# Appendix: Mass-balance bound on whisker extension per thermal cycle

A metal film bonded to a substrate of smaller thermal expansion is driven towards compression on heating and towards tension on cooling. We derive the inelastic strain that one heating stroke releases when the film yields in both directions. We then convert this strain into a volume of metal, and so bound the length that a whisker can gain in one cycle.

## A.1 Premises and conventions

Axes 1 and 2 lie in the plane of the film, and axis 3 is normal to it. Tensile stress and extension are positive. The strains within one cycle are small, and the equations for a cycle are written to first order in them. Lengths and volumes refer to stress-free metal at one reference temperature. A volume is therefore a measure of the number of atoms, and thermal and elastic dilatations do not enter the mass balance.

**P1. Geometry.** The film has thickness $h$ and is laterally unbounded. It is divided into equal cells with one whisker each, and a cell is represented by a disc of the same area and of radius $b$. The whisker is a straight solid cylinder of fixed radius $a<b$ that stands on the substrate at the centre of the disc. Its tip is at height $H$ above the substrate, so its exposed length is $\ell=H-h$. It drains the annulus $a<r<b$, and no net amount of metal crosses the circle $r=b$.

**P2. Constraint.** The substrate expands freely with coefficient $\alpha_s$ and imposes its in-plane strain on the film. The stress in the annulus is taken as uniform and equibiaxial: $\sigma_{11}=\sigma_{22}=\sigma$, with $\sigma_{33}=0$ and no shear.

**P3. Material.** The film is isotropic, with Young's modulus $E$, Poisson's ratio $\nu$, expansion coefficient $\alpha_f$ and yield stress $\sigma_y$. These quantities and $\alpha_s$ are constants, and $\Delta\alpha=\alpha_f-\alpha_s>0$.

**P4. Inelastic mechanisms.** Two mechanisms produce inelastic strain in the annulus. The first is plastic flow at constant volume, with principal strains $(p,\,p,\,-2p)$. The second is exchange of atoms with the whisker: atoms leave or enter grain boundaries that stand normal to the film plane, which gives principal strains $(q,\,q,\,0)$. Every atom that leaves the annulus joins the whisker, and every atom that enters it comes from the whisker. No voids, cracks or reaction products form.

**P5. Yield rule.** The stress obeys $-\sigma_y\le\sigma\le\sigma_y$. While $|\sigma|<\sigma_y$, both $p$ and $q$ stay constant. When a change of temperature would carry the stress past a limit, $p$ and $q$ change by the amount that holds it on that limit. Each mechanism separately absorbs non-negative work. Since $\sigma_{33}=0$, the two works per unit volume are $2\sigma\,dp$ and $2\sigma\,dq$, so that

$$
\sigma\,dp\ge0,\qquad \sigma\,dq\ge0. \tag{A1}
$$

**P6. Cycle.** A cycle consists of a monotonic heating stroke from $T_c$ to $T_h$, followed by a monotonic cooling stroke back to $T_c$. Its range is $\Delta T=T_h-T_c$. Cycles are counted from the end of the first complete cooling stroke.

The symbol $\delta$ denotes the change of a quantity over one stroke. The symbols $\Delta H$, $\Delta h$ and $\Delta\ell$ denote changes over one whole cycle.

## A.2 Stress in the constrained film

For the stress state of P2, Hooke's law gives the elastic in-plane strain

$$
\varepsilon^{\mathrm{el}}_{11}=\frac{\sigma_{11}-\nu\sigma_{22}-\nu\sigma_{33}}{E}=\frac{\sigma}{M},\qquad M=\frac{E}{1-\nu}, \tag{A2}
$$

where $M$ is the biaxial modulus. The total in-plane strain of the film is the sum of its thermal, elastic and inelastic parts. By P2, each increment of this sum equals the increment of the substrate strain:

$$
\alpha_f\,dT+\frac{d\sigma}{M}+dp+dq=\alpha_s\,dT .
$$

Solving for the stress increment gives

$$
d\sigma=-M\left(\Delta\alpha\,dT+dp+dq\right). \tag{A3}
$$

With P5, this equation has two regimes. Between the limits $dp=dq=0$, and the stress changes with slope $d\sigma/dT=-M\Delta\alpha$. During yielding $d\sigma=0$, and the whole mismatch increment becomes inelastic strain, $dp+dq=-\Delta\alpha\,dT$.

Let a heating stroke begin at stress $\sigma_c$ and end at stress $\sigma_h$. Define the released strain $\varepsilon_h=-\delta(p+q)$ as the inelastic in-plane contraction during this stroke. Integration of (A3) from $T_c$ to $T_h$ gives

$$
\varepsilon_h=\Delta\alpha\,\Delta T-\frac{\sigma_c-\sigma_h}{M}. \tag{A4}
$$

The released strain is thus the thermal mismatch less the part taken up by the change of elastic strain.

## A.3 Strain released in a cycle

On heating, the stress falls from $\sigma_c$ with slope $-M\Delta\alpha$. If it reaches $-\sigma_y$, it stays there for the rest of the stroke. The final stress is therefore

$$
\sigma_h=\max\left(-\sigma_y,\ \sigma_c-M\Delta\alpha\,\Delta T\right),
$$

and substitution in (A4) gives

$$
\varepsilon_h=\max\left(0,\ \Delta\alpha\,\Delta T-\frac{\sigma_c+\sigma_y}{M}\right). \tag{A5}
$$

The starting stress $\sigma_c$ is fixed by the preceding cooling stroke, which is complete by P6. Let that stroke begin at a stress $\sigma_h'$, about which we need no more than $\sigma_h'\ge-\sigma_y$. On cooling, the stress rises elastically until it meets $+\sigma_y$ or the stroke ends, so

$$
\sigma_c=\min\left(\sigma_y,\ \sigma_h'+M\Delta\alpha\,\Delta T\right). \tag{A6}
$$

There are two cases.

1. Suppose $M\Delta\alpha\,\Delta T\ge2\sigma_y$. The second argument in (A6) is then at least $\sigma_y$, so $\sigma_c=\sigma_y$ whatever the earlier history. Equation (A5) gives $\varepsilon_h=\Delta\alpha\,\Delta T-2\sigma_y/M$.
2. Suppose $M\Delta\alpha\,\Delta T<2\sigma_y$. Equation (A6) then gives $\sigma_c+\sigma_y\ge\min(2\sigma_y,\,M\Delta\alpha\,\Delta T)=M\Delta\alpha\,\Delta T$. Equation (A5) gives $\varepsilon_h=0$.

Together, the cases show that the heating stroke of every counted cycle releases the same strain,

$$
\varepsilon_*=\max\left(0,\ \Delta\alpha\,\Delta T-\frac{2\sigma_y}{M}\right)=\Delta\alpha\,\max\left(0,\ \Delta T-\Delta T_y\right), \tag{A7}
$$

where

$$
\Delta T_y=\frac{2\sigma_y}{M\Delta\alpha} \tag{A8}
$$

is the temperature rise that carries the stress elastically from $+\sigma_y$ to $-\sigma_y$.

The stress returns to its starting value at the end of the cycle. In case 1 this follows because the cooling stroke again ends at $+\sigma_y$. In case 2 the heating stroke is elastic, and the cooling stroke retraces it. Since both $\sigma$ and $T$ return, the integral of (A3) around the cycle shows that $p+q$ returns too. Hence

$$
\delta(p+q)=-\varepsilon_*\ \ \text{on heating},\qquad \delta(p+q)=+\varepsilon_*\ \ \text{on cooling}. \tag{A9}
$$

The counting rule in P6 is needed for (A7). In case 1, a film that is first heated from a stress-free state at $T_c$ has $\sigma_c=0$, and by (A5) it releases $\varepsilon_*+\sigma_y/M$ in that initial stroke.

## A.4 Share of the strain that reaches the whisker

Equation (A9) fixes the sum of the two inelastic strains, and (A1) restricts how the sum is divided. On heating, inelastic strain accumulates at $\sigma=-\sigma_y$, where (A1) requires $dp\le0$ and $dq\le0$. Two non-positive terms that add up to $-\varepsilon_*$ must each lie between $-\varepsilon_*$ and zero. There is therefore a fraction $f_h$ such that

$$
\delta q=-f_h\,\varepsilon_*,\qquad \delta p=-(1-f_h)\,\varepsilon_*,\qquad 0\le f_h\le1. \tag{A10}
$$

On cooling, inelastic strain accumulates at $\sigma=+\sigma_y$, where both increments are non-negative. The same argument gives a fraction $f_c$ such that

$$
\delta q=f_c\,\varepsilon_*,\qquad \delta p=(1-f_c)\,\varepsilon_*,\qquad 0\le f_c\le1. \tag{A11}
$$

The premises leave $f_h$ and $f_c$ undetermined within these intervals. A bound that holds for all their values is therefore independent of the rates of the two mechanisms.

## A.5 Mass balance

Consider an element of the annulus during one stroke. By P4, its stress-free dimensions change by the factor $1+\delta p+\delta q$ in each in-plane direction and by the factor $1-2\,\delta p$ along the normal. Its stress-free volume changes by the product of the three factors, which to first order is

$$
(1+\delta p+\delta q)^2\,(1-2\,\delta p)\simeq1+2\,\delta q. \tag{A12}
$$

The plastic strain cancels, and the factor 2 counts the two in-plane directions in which atoms are exchanged. The element thus gives up the fraction $-2\,\delta q$ of its metal. Integration over the annulus gives the volume delivered to the whisker,

$$
\delta V=\int_a^b(-2\,\delta q)\,h\,2\pi r\,dr=-2\pi\left(b^2-a^2\right)h\,\delta q .
$$

The whisker has the fixed cross-section $\pi a^2$, so its tip rises by

$$
\delta H=\frac{\delta V}{\pi a^2}=-2h\left(\frac{b^2}{a^2}-1\right)\delta q. \tag{A13}
$$

By (A10) and (A11), the tip rises or stays still on heating, and it sinks or stays still on cooling. The sum over both strokes is

$$
\Delta H=2h\left(\frac{b^2}{a^2}-1\right)(f_h-f_c)\,\varepsilon_*. \tag{A14}
$$

The thickness of the film changes through the normal strain $-2p$. Over the cycle, $p$ changes by $-(1-f_h)\varepsilon_*+(1-f_c)\varepsilon_*=(f_h-f_c)\varepsilon_*$, and so

$$
\Delta h=-2h\,(f_h-f_c)\,\varepsilon_*. \tag{A15}
$$

Equations (A14) and (A15) satisfy $\pi a^2\Delta H+\pi(b^2-a^2)\Delta h=0$. The net gain of the whisker is thus paid for by thinning of the annulus, and the volume of metal in the cell,

$$
V_{\mathrm{cell}}=\pi a^2H+\pi\left(b^2-a^2\right)h=\pi b^2h+\pi a^2\ell, \tag{A16}
$$

is conserved.

## A.6 The bound

The exposed length changes both because the tip moves and because the film surface moves. Subtracting (A15) from (A14) gives

$$
\Delta\ell=\Delta H-\Delta h=2h\left(\frac ba\right)^2(f_h-f_c)\,\varepsilon_*. \tag{A17}
$$

Since $f_h\le1$ and $f_c\ge0$, the difference $f_h-f_c$ cannot exceed 1. Inserting (A7), we obtain the result:

$$
\boxed{\ \Delta\ell\le\Delta\ell_{\max}=2h\left(\frac ba\right)^2\max\left(0,\ \Delta\alpha\,\Delta T-\frac{2\sigma_y}{M}\right)\ } \tag{A18}
$$

It holds under P1–P6, to first order in the strain per cycle, for any $b>a$. By (A14), the rise of the tip above the substrate obeys

$$
\Delta H\le\left(1-\frac{a^2}{b^2}\right)\Delta\ell_{\max}. \tag{A19}
$$

The limits (A18) and (A19) differ by the fraction $a^2/b^2$, so they merge for $b\gg a$. In a yielding film both are reached when $f_h=1$ and $f_c=0$. In that cycle, all the compressive inelastic strain feeds the whisker, and all the tensile inelastic strain is supplied by plastic thinning.

Three consequences follow for a single cycle.

- **Threshold.** For $\Delta T\le\Delta T_y$ the counted cycles are elastic, and the whisker does not grow. Above this range the bound rises linearly with $\Delta T$.
- **Asymmetry.** Net growth requires $f_h>f_c$. If $f_h=f_c$, the whisker returns on cooling all that it received on heating, however large $\varepsilon_*$ is.
- **Volume per unit area.** There are $n=1/(\pi b^2)$ whiskers per unit area. The exposed whisker volume gained per unit area in one cycle is $n\pi a^2\Delta\ell\le2h\varepsilon_*$, a limit that contains neither $a$ nor $b$.

## A.7 Repeated cycles

Let $h_k$ and $\ell_k$ be the thickness and the exposed length after $k$ counted cycles. The strain $\varepsilon_*$ does not depend on thickness, so (A15) applies to each cycle with the current value $h_k$. The fractions $f_h$ and $f_c$ may differ from cycle to cycle, but in each cycle

$$
h_{k+1}\ge(1-2\varepsilon_*)\,h_k .
$$

For $2\varepsilon_*<1$ the factor is positive, and induction gives $h_N\ge(1-2\varepsilon_*)^Nh_0$. Conservation of the volume (A16) gives $\ell_N-\ell_0=(b/a)^2(h_0-h_N)$. Combining the two relations,

$$
\ell_N-\ell_0\le h_0\left(\frac ba\right)^2\left[1-(1-2\varepsilon_*)^N\right]. \tag{A20}
$$

Bernoulli's inequality, $(1-2\varepsilon_*)^N\ge1-2N\varepsilon_*$, shows that the right side is at most $N$ times the single-cycle bound evaluated at $h_0$. The right side is also less than $h_0(b/a)^2$, the gain at which the annulus would be emptied. For $\varepsilon_*>0$, the inequality for $h_N$ shows that halving the film thickness takes a number of cycles no smaller than

$$
N_{1/2}=\frac{\ln2}{-\ln(1-2\varepsilon_*)}. \tag{A21}
$$

## A.8 Numerical illustration

Consider a model of a tin finish of thickness 10 µm on Alloy 42, cycled between −55 °C and 125 °C. The thickness and the temperatures are the given conditions. All the other parameters are assumed round values, so the results belong to the model and are not properties of either material.

For the film we assume $\alpha_f$ = 2.3 × 10⁻⁵ K⁻¹, $E$ = 45 GPa, $\nu$ = 0.35 and $\sigma_y$ = 15 MPa. For the substrate we assume $\alpha_s$ = 5.0 × 10⁻⁶ K⁻¹. The assumed radii are $a$ = 2 µm and $b$ = 20 µm, which correspond to 796 whiskers per mm².

| Quantity | Expression | Value |
|---|---|---|
| Temperature range | $\Delta T$ | 180 K |
| Biaxial modulus | $M$, Eq. (A2) | 69.2 GPa |
| Thermal mismatch strain | $\Delta\alpha\,\Delta T$ | 0.00324 |
| Elastic strain range | $2\sigma_y/M$ | 4.33 × 10⁻⁴ |
| Threshold range | $\Delta T_y$, Eq. (A8) | 24.1 K |
| Released strain | $\varepsilon_*$, Eq. (A7) | 0.00281 |
| Largest thinning per cycle | $2h\varepsilon_*$ | 56.1 nm |
| Largest rise of the tip per cycle | Eq. (A19) | 5.56 µm |
| Largest gain of exposed length per cycle | Eq. (A18) | 5.61 µm |

The range exceeds the threshold, so the model film yields in both directions. On heating it reaches $-\sigma_y$ at -30.9 °C, and on cooling it reaches $+\sigma_y$ at 100.9 °C. The elastic reversal takes up 13.4 % of the mismatch, and the remainder is released inelastically.

In the first counted cycle, with $h_0$ equal to the given thickness, the film thins by at most 56.1 nm. The area ratio $(b/a)^2$ = 100 converts this into a gain in exposed whisker length of at most 5.61 µm.

Over 500 cycles, Eq. (A20) limits the gain to 0.940 mm, which is less than the 2.81 mm obtained by multiplying the single-cycle bound by the number of cycles. The difference arises from depletion of the annulus, which holds enough metal for a gain of 1 mm and, by Eq. (A21), cannot lose half its thickness in fewer than 123 cycles.

The bound with depletion, Eq. (A20), is compared in the figure with $N$ times the single-cycle bound, for $h_0$ = 10 µm, $(b/a)^2$ = 100 and $\varepsilon_*$ = 0.00281. The two agree over the first cycles, but (A20) then falls below the straight line, because a thinner annulus supplies less metal per cycle. It reaches half of the limiting gain $h_0(b/a)^2$ = 1 mm at $N_{1/2}$ and approaches that limit without crossing it.

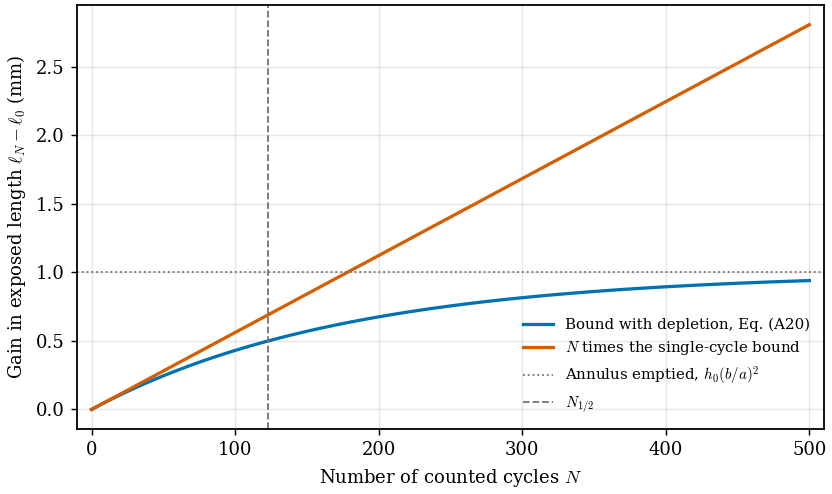

